\section*{Emitter before a mirror: delay equation and bound state in the continuum}

\subsection*{Statement}

A qubit with transition frequency $\omega_0$ couples to surface acoustic waves of speed $v$ travelling along one line on a GaAs surface. A Bragg reflector closes the line at a distance $d$ from the qubit. Let $\Gamma$ be the rate at which the excited population decays before any echo returns, $\tau=2d/v$ the round-trip time, and
\begin{equation}
\gamma=\frac{\Gamma}{2},\qquad \varphi=\omega_0\tau .
\label{eq:abbr}
\end{equation}
The qubit starts excited and the acoustic field starts in its vacuum. In the frame rotating at $\omega_0$, the amplitude $c(t)$ of the excited state obeys, with $c(0)=1$,
\begin{equation}
\frac{dc}{dt}=-\gamma\,c(t)+\gamma\,e^{i\varphi}\,c(t-\tau)\,\theta(t-\tau).
\label{eq:delay}
\end{equation}
The following holds.

\textbf{(a) Finite sum.} For $t\ge 0$,
\begin{equation}
c(t)=\sum_{n=0}^{\lfloor t/\tau\rfloor}\frac{\left[\gamma e^{i\varphi}(t-n\tau)\right]^n}{n!}\,e^{-\gamma(t-n\tau)} .
\label{eq:sum}
\end{equation}
The term $n$ enters when the $n$th round trip is complete.

\textbf{(b) Markov limit.} For $\Gamma\tau\to0$ at fixed $\Gamma t$ and fixed $\varphi$ modulo $2\pi$,
\begin{equation}
c(t)\to\exp\left[-\gamma\left(1-e^{i\varphi}\right)t\right],\qquad
|c(t)|^2\to e^{-\Gamma(1-\cos\varphi)\,t}.
\label{eq:markov}
\end{equation}

\textbf{(c) Trapping.} If $\varphi=2\pi m$ with a positive integer $m$, then
\begin{equation}
\lim_{t\to\infty}|c(t)|^2=\frac{1}{\left(1+\Gamma\tau/2\right)^2}.
\label{eq:trap}
\end{equation}
The excitation that remains belongs to a normalisable stationary state whose frequency $\omega_0$ lies inside the continuum of travelling waves.

\subsection*{Model and conventions}

The coordinate $x\ge0$ is the distance from the mirror plane, and the qubit sits at $x=d$. The reflector is represented by a lossless plane at $x=0$ that reflects the field seen by the qubit with amplitude $-1$ at every frequency. The modes are therefore proportional to $\sin kx$, with $\omega_k=vk$. Their operators satisfy $[b_k,b_{k'}^\dagger]=\delta(k-k')$. In the rotating-wave approximation the Hamiltonian is
\begin{equation}
\frac{H}{\hbar}=\omega_0|e\rangle\langle e|+\int dk\,\omega_k b_k^\dagger b_k
+g\int dk\,\sin(kd)\left(|e\rangle\langle g|\,b_k+|g\rangle\langle e|\,b_k^\dagger\right),
\label{eq:H}
\end{equation}
with a real constant $g$. The integrals over $k$ are extended to the whole real line, which is part of the model. The number of excitations is conserved, so a state that starts with one excitation has the form
\begin{equation}
|\psi(t)\rangle=e^{-i\omega_0t}\left[c(t)|e,0\rangle+\int dk\,\phi_k(t)\,|g,1_k\rangle\right].
\label{eq:state}
\end{equation}

\subsection*{A numerical case}

The numbers here describe a model system. Its assumed parameters are a wave speed of 3000 m/s, an acoustic wavelength $\lambda$ of 600 nm at $\omega_0$, a decay rate $\Gamma$ of 0.012 ns$^{-1}$, and a spacing of $m=$ 500 half wavelengths between qubit and mirror plane. The transition frequency is then 5.00 GHz, the distance is 0.150 mm, and the round trip takes 100 ns. This gives $\Gamma\tau/2=$ 0.600.

Because $d=m\lambda/2$, the phase is $\varphi=2\pi m$ and \eqref{eq:trap} applies. The trapped population of the qubit is 0.391. The standing wave between qubit and mirror holds a further probability of 0.234, and a wave packet leaves with probability 0.375; these two shares follow from the second derivation. The table lists $|c|^2$ from \eqref{eq:sum} for this phase and for $\varphi=\pi$ modulo $2\pi$, at the same $\Gamma\tau/2$.

\begin{center}
\begin{tabular}{ccc}
$t/\tau$ & $|c|^2$, $\varphi=0$ modulo $2\pi$ & $|c|^2$, $\varphi=\pi$ modulo $2\pi$\\ \hline
1 & 0.301 & 0.301\\
2 & 0.398 & 7.89 × 10⁻⁴\\
3 & 0.391 & 0.00948\\
\end{tabular}
\end{center}

At $t=\tau$ the population is $e^{-2\gamma\tau}$ for either phase, since no echo has acted yet. The inequality $e^{\gamma\tau}>1+\gamma\tau$ places this value below the trapped population. In the trapping case the returning wave therefore re-excites the qubit.

The populations for $\varphi=0$ and $\varphi=\pi$ modulo $2\pi$ decay identically until the first echo at $t=\tau$ and then separate, as the plot of \eqref{eq:sum} at fixed $\Gamma\tau/2=$ 0.600 shows. For $\varphi=0$ the population rises again, overshoots the trapped value of 0.391 and settles to it, while for $\varphi=\pi$ the echo speeds up the decay and only a small revival follows.

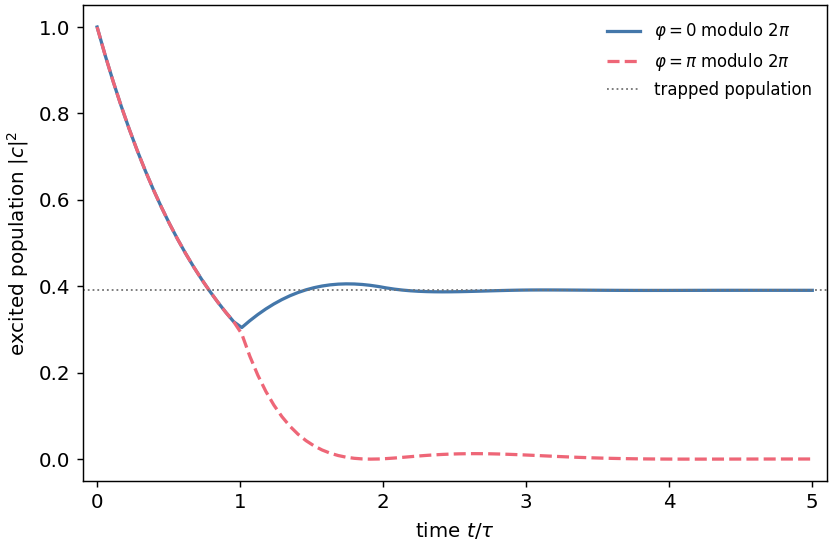

\subsection*{First derivation: evolution in time}

\paragraph{The delay equation.}
Inserting \eqref{eq:state} into the Schr\"odinger equation gives
\begin{equation}
i\dot c=g\int dk\,\sin(kd)\,\phi_k,\qquad
i\dot\phi_k=(\omega_k-\omega_0)\phi_k+g\sin(kd)\,c .
\label{eq:amps}
\end{equation}
With $\phi_k(0)=0$ the second equation integrates to
\begin{equation}
\phi_k(t)=-ig\sin(kd)\int_0^t ds\,e^{-i(\omega_k-\omega_0)s}\,c(t-s).
\end{equation}
Substitution into the first yields
\begin{equation}
\dot c(t)=-g^2\int_0^t ds\,e^{i\omega_0s}c(t-s)\int_{-\infty}^{\infty}dk\,\sin^2(kd)\,e^{-ivks}.
\end{equation}
Now use $\sin^2(kd)=\frac12-\frac14\left(e^{2ikd}+e^{-2ikd}\right)$ and $2d=v\tau$. The inner integral becomes
\begin{equation}
\frac{\pi}{v}\,\delta(s)-\frac{\pi}{2v}\left[\delta(s-\tau)+\delta(s+\tau)\right].
\end{equation}
The first delta function lies at the end of the integration range and contributes half its weight. The second contributes once $t>\tau$, and the third lies outside the range. Hence
\begin{equation}
\dot c(t)=-\frac{\pi g^2}{2v}\,c(t)+\frac{\pi g^2}{2v}\,e^{i\omega_0\tau}c(t-\tau)\theta(t-\tau).
\end{equation}
For $t<\tau$ the population is $e^{-\pi g^2t/v}$. The rate defined in the statement is therefore
\begin{equation}
\Gamma=\frac{\pi g^2}{v},
\label{eq:Gamma}
\end{equation}
and \eqref{eq:delay} follows.

\paragraph{The finite sum.}
Define, for $s\ge0$,
\begin{equation}
F_n(s)=\frac{(\gamma e^{i\varphi}s)^n}{n!}\,e^{-\gamma s}.
\end{equation}
Differentiation gives
\begin{equation}
F_0'=-\gamma F_0,\qquad F_n'=-\gamma F_n+\gamma e^{i\varphi}F_{n-1}\quad(n\ge1),
\label{eq:ladder}
\end{equation}
with $F_0(0)=1$ and $F_n(0)=0$ for $n\ge1$. Set $c(t)=\sum_nF_n(t-n\tau)\theta(t-n\tau)$. Each new term starts from zero, so $c$ is continuous for $t>0$. By \eqref{eq:ladder} its derivative is $-\gamma c(t)$ plus $\gamma e^{i\varphi}$ times the sum of $F_{n-1}(t-n\tau)$ over $1\le n\le t/\tau$. That sum is $c(t-\tau)$, so \eqref{eq:delay} is satisfied.

The solution is unique. On each interval of length $\tau$ the delayed term is known from the interval before, and what remains is a linear first-order equation with a given initial value. This proves \eqref{eq:sum}.

\paragraph{The Markov limit.}
Keep $\gamma t$ and $\varphi$ modulo $2\pi$ fixed and let $\gamma\tau\to0$. The $n$th term of \eqref{eq:sum} tends to $(\gamma e^{i\varphi}t)^ne^{-\gamma t}/n!$. Its modulus is bounded by $(\gamma t)^n/n!$, whose sum over $n$ converges. The limit may therefore be taken term by term, and the exponential series gives
\begin{equation}
c(t)\to e^{-\gamma t}\exp\left(\gamma e^{i\varphi}t\right).
\end{equation}
The squared modulus decays at the rate $2\gamma(1-\cos\varphi)=\Gamma(1-\cos\varphi)$, which is \eqref{eq:markov}.

\paragraph{The trapped population.}
Let $\varphi=2\pi m$. Then $c$ is real. Setting $c=0$ for negative times, consider
\begin{equation}
Q(t)=c(t)+\gamma\int_{t-\tau}^{t}c(t')\,dt'.
\label{eq:Q}
\end{equation}
Its derivative is $\dot c(t)+\gamma c(t)-\gamma c(t-\tau)=0$, so $Q(t)=Q(0)=1$.

It remains to show that $c$ has a limit. Let $M$ and $\mu$ be the maximum and minimum of $c$ on $[(N-1)\tau,N\tau]$ with $N\ge1$. On the next interval,
\begin{equation}
c(t)=e^{-\gamma(t-N\tau)}c(N\tau)+\gamma\int_{N\tau}^{t}e^{-\gamma(t-t')}c(t'-\tau)\,dt'.
\end{equation}
This is a weighted mean of earlier values, with weights that add to 1. The weight of $c(N\tau)$ is at least $q=e^{-\gamma\tau}$. Consequently,
\begin{equation}
\mu+q\left[c(N\tau)-\mu\right]\le c(t)\le M-q\left[M-c(N\tau)\right].
\end{equation}
The new range lies inside the old one, and its width is at most $(1-q)(M-\mu)$. The widths shrink to zero, so $c$ converges to a value $c_\infty$. Taking $t\to\infty$ in \eqref{eq:Q} gives $c_\infty(1+\gamma\tau)=1$, and squaring gives \eqref{eq:trap}.

\subsection*{Second derivation: stationary states}

\paragraph{Unfolding the line.}
This route starts again from \eqref{eq:H} and does not use the delay equation. Let $y$ run over the whole real line and define the field amplitude
\begin{equation}
f(y)=\frac{i}{\sqrt{2\pi}}\int dk\,\phi_k\,e^{iky}.
\end{equation}
It describes a wave that moves towards larger $y$, approaches the mirror for $y<0$ and recedes from it for $y>0$. The qubit meets it at $y=-d$ and at $y=d$. With $V=g\sqrt{\pi/2}$, a stationary state of frequency $\omega$ and qubit amplitude $a$ satisfies
\begin{equation}
\omega f=-iv f'+V\left[\delta(y+d)-\delta(y-d)\right]a,
\label{eq:field}
\end{equation}
\begin{equation}
(\omega-\omega_0)\,a=V\left[f(-d)-f(d)\right],
\label{eq:qubit}
\end{equation}
where $f$ at a jump means the average of its two sides. By \eqref{eq:Gamma}, $V^2/v=\gamma$.

\paragraph{Matching.}
Write $f=e^{i\omega y/v}$ times $A$, $B$ and $C$ for $y<-d$, $-d<y<d$ and $y>d$, and let $\vartheta=\omega\tau/2$. The jumps in \eqref{eq:field} give
\begin{equation}
B=A-\frac{iV}{v}\,a\,e^{i\vartheta},\qquad C=B+\frac{iV}{v}\,a\,e^{-i\vartheta}.
\label{eq:jumps}
\end{equation}
Inserting the averages into \eqref{eq:qubit} leads to
\begin{equation}
D\,a=-2iVA\sin\vartheta,\qquad
D=\omega-\omega_0+i\gamma\left(1-e^{i\omega\tau}\right).
\label{eq:D}
\end{equation}

\paragraph{The bound state.}
A normalisable state needs $A=C=0$. If $a=0$, then $f$ vanishes as well, so $a\ne0$. Equation \eqref{eq:jumps} then requires $e^{2i\vartheta}=1$, and \eqref{eq:D} requires $\omega=\omega_0$. One such state exists if $\varphi=2\pi m$, and none otherwise. Its field fills the length $2d=v\tau$ with $|B|^2=V^2|a|^2/v^2$, so normalisation gives
\begin{equation}
|a|^2\left(1+\gamma\tau\right)=1 .
\label{eq:weight}
\end{equation}

\paragraph{The continuum and trapping.}
Scattering states normalised to $\delta(\omega-\omega')$ have $|A|^2=1/(2\pi v)$. Their weight on the excited qubit is
\begin{equation}
S(\omega)=\frac1\pi\,\frac{\Gamma\sin^2(\omega\tau/2)}{\left[\omega-\omega_0+\gamma\sin\omega\tau\right]^2+\Gamma^2\sin^4(\omega\tau/2)} .
\label{eq:S}
\end{equation}
Let $w=1/(1+\gamma\tau)$ if the bound state exists and $w=0$ otherwise. Expanding the initial state in the complete set of stationary states gives
\begin{equation}
c(t)=w+\int_{-\infty}^{\infty}d\omega\,S(\omega)\,e^{-i(\omega-\omega_0)t}.
\label{eq:spectral}
\end{equation}
The function $S$ is integrable, so by the Riemann--Lebesgue lemma the integral vanishes as $t\to\infty$. What remains is $c\to w$. For $\varphi=2\pi m$ this is \eqref{eq:trap}; for every other phase the qubit decays completely.

The initial state overlaps the bound state with probability $w$, so the escaping packet carries $1-w=\gamma\tau/(1+\gamma\tau)$. Of the retained probability, the qubit holds $w^2$ and the standing wave holds $w-w^2=\gamma\tau/(1+\gamma\tau)^2$.

\paragraph{The Markov limit.}
Let $\Gamma\tau\to0$ with $(\omega-\omega_0)/\Gamma$ and $\varphi$ modulo $2\pi$ fixed. Then $\omega\tau$ may be replaced by $\varphi$ in \eqref{eq:S}. If $\varphi$ is no multiple of $2\pi$, $S$ tends to a Lorentzian centred at $\omega_0-\gamma\sin\varphi$ with half width $\Gamma\sin^2(\varphi/2)$. Both densities have total weight 1, so by Scheff\'e's lemma their Fourier transforms converge too:
\begin{equation}
c(t)\to\exp\left[i\gamma t\sin\varphi-\Gamma t\sin^2(\varphi/2)\right].
\end{equation}
Since $2\sin^2(\varphi/2)=1-\cos\varphi$, this is \eqref{eq:markov}. If $\varphi=2\pi m$, then $w\to1$ and the rate is zero, again as stated.

\paragraph{The finite sum.}
Let $z=\omega-\omega_0$ have a positive imaginary part $\eta$. The resolvent element $G(z)$ is the amplitude $a$ produced by a unit source added to \eqref{eq:qubit}. A normalisable response needs $A=0$, and the matching above gives $G=1/D$. For $t>0$,
\begin{equation}
c(t)=\frac{i}{2\pi}\int_{-\infty+i\eta}^{\infty+i\eta}dz\,\frac{e^{-izt}}{z+i\gamma-i\gamma e^{i\varphi}e^{iz\tau}} .
\end{equation}
On this line $|z+i\gamma|>\gamma>\gamma|e^{iz\tau}|$, so the integrand is a convergent geometric series:
\begin{equation}
c(t)=\sum_{n=0}^{\infty}\left(i\gamma e^{i\varphi}\right)^n\frac{i}{2\pi}\int_{-\infty+i\eta}^{\infty+i\eta}dz\,\frac{e^{-iz(t-n\tau)}}{(z+i\gamma)^{n+1}} .
\end{equation}
For $t<n\tau$ the contour closes in the upper half plane and the term vanishes. For $t>n\tau$ it closes in the lower half plane, where the residue at $z=-i\gamma$ is $[-i(t-n\tau)]^ne^{-\gamma(t-n\tau)}/n!$. The factors of $i$ cancel, and \eqref{eq:sum} results. Differentiating it as in \eqref{eq:ladder} returns \eqref{eq:delay}.

\subsection*{What each route assumes}

Both routes rest on the Hamiltonian \eqref{eq:H}: a two-level emitter coupled at one point, the rotating-wave approximation, linear dispersion, a coupling $g$ independent of $k$, frequencies extended to the whole real line, a lossless mirror with reflection amplitude $-1$, and no other decay or dephasing. Both take one initial excitation, held by the qubit.

The first route also uses the vacuum of the field at $t=0$ to remove a driving term, and the half weight of a delta function at the end of an integration range. Its trapping argument needs the real, positive feedback that $\varphi=2\pi m$ provides.

The second route assumes that $H$ is self-adjoint, so that its bound and scattering states form a complete set. It assigns to the field at each coupling point the average of its two sides, which is the counterpart of the half weight in the first route. Its long-time limit rests on the integrability of $S$.